## How the zipping bound responds to a change in the film

**Question.** A silver film coalesces at an island width of 30 nm. How do the largest tensile stress from grain-boundary zipping and the largest closable gap respond if, one at a time, (a) the width becomes 60 nm, (b) the surface energy falls, (c) the texture changes from (001) to (111), or (d) the column height doubles?

**Model and bound.** Square columns of width $d$ and height $h$ are separated by gaps $y\ll d$. The substrate is rigid and fixes the column centres, but does not resist the stretching of the columns. All gaps close by a uniform equibiaxial strain $\varepsilon=y/d$, with zero stress along the film normal. Tension is positive. The material is linearly elastic, and the energies of the top and base faces are held fixed.

With biaxial modulus $M$, the stress is $\sigma=M\varepsilon$. Both in-plane directions do work, so the elastic energy density is $M\varepsilon^2$. Each column loses four free faces of energy $\gamma_s$ per area and gains a half share in four boundaries of energy $\gamma_b$ per area. Closure without a net energy increase therefore requires

$$M\left(\frac{y}{d}\right)^2d^2h\le 4dh\gamma_s-2dh\gamma_b=2dhw,\qquad w=2\gamma_s-\gamma_b>0 .$$

Hence

$$y_{\max}=\sqrt{\frac{2dw}{M}},\qquad \sigma_{\max}=\frac{My_{\max}}{d}=\sqrt{\frac{2Mw}{d}},\qquad \sigma_{\max}y_{\max}=2w .$$

**Reasoning.**

- **(a) Wider islands.** The energy gain per volume, $2w/d$, falls. The stress bound falls as $d^{-1/2}$. Since $w$ is fixed, the product $\sigma_{\max}y_{\max}$ is fixed too, and the closable gap grows as $d^{1/2}$.
- **(b) Lower surface energy.** Both bounds scale as $w^{1/2}$, so both fall by the same factor. At fixed $\gamma_b$,
$$\frac{\partial\ln\sigma_{\max}}{\partial\ln\gamma_s}=\frac{\gamma_s}{2\gamma_s-\gamma_b},$$
which exceeds $1/2$ when $\gamma_b>0$.
- **(c) Texture.** Minimising the cubic elastic energy over the normal strain gives
$$M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},\qquad M_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}} .$$
The two are equal at $2C_{44}=C_{11}-C_{12}$, and $M_{111}$ increases with $C_{44}$. Silver has $2C_{44}>C_{11}-C_{12}$, so (111) is stiffer. At fixed $w$ the stress bound rises and the gap shrinks.
- **(d) Taller columns.** Elastic cost and surface gain are both proportional to $h$. Neither bound changes, but the largest force per film width, $\sigma_{\max}h$, doubles.

**Calculation.** The room-temperature constants listed by Blaschke are $C_{11}=$ 123.99 GPa, $C_{12}=$ 93.67 GPa and $C_{44}=$ 46.12 GPa. They give $M_{001}=$ 76.1 GPa and $M_{111}=$ 174 GPa. The interface energies are assumed: $\gamma_s=$ 1.2 J/m² and $\gamma_b=$ 0.4 J/m². In case (b), $\gamma_s$ falls to an assumed 1.1 J/m². The resulting bounds belong to this model.

| Case | $\sigma_{\max}$ (GPa) | Change in $\sigma_{\max}$ (%) | $y_{\max}$ (nm) |
|---|---:|---:|---:|
| Reference, (001) | 3.19 | 0 | 1.26 |
| (a) wider islands | 2.25 | −29.3 | 1.78 |
| (b) lower $\gamma_s$ | 3.02 | −5.13 | 1.19 |
| (c) (111) texture | 4.81 | 51.1 | 0.831 |
| (d) doubled height | 3.19 | 0 | 1.26 |

The calculated changes have the predicted signs. Of these changes, the switch to (111) texture raises the stress bound, while wider islands and lower surface energy reduce it.

How wide must the islands of a (111) film be for its stress bound to fall to that of the (001) reference? The plot shows $\sigma_{\max}$ against $d$ for both textures, with $\gamma_s=$ 1.2 J/m² and $\gamma_b=$ 0.4 J/m² held fixed. The (111) curve comes down to the reference level only at a width of 68.5 nm, so doubling the width from 30 nm does not quite offset the stiffer texture.

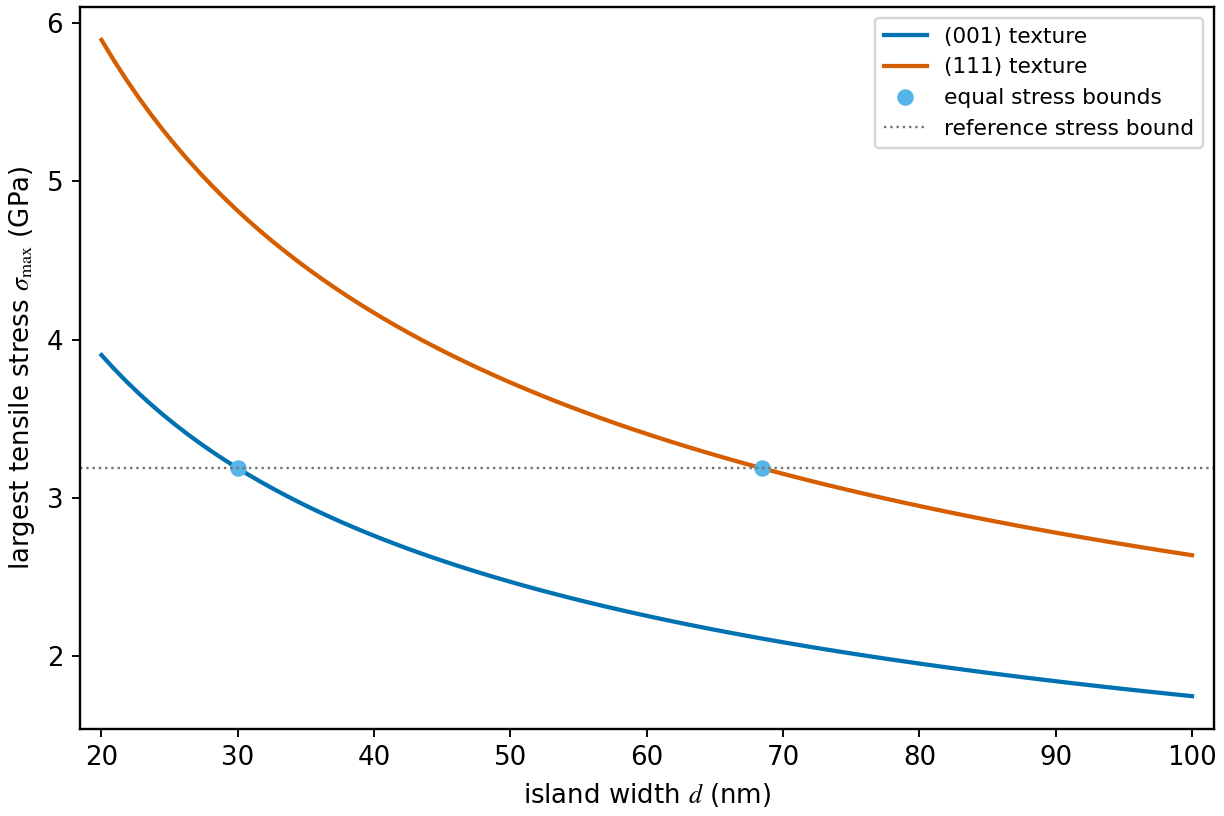

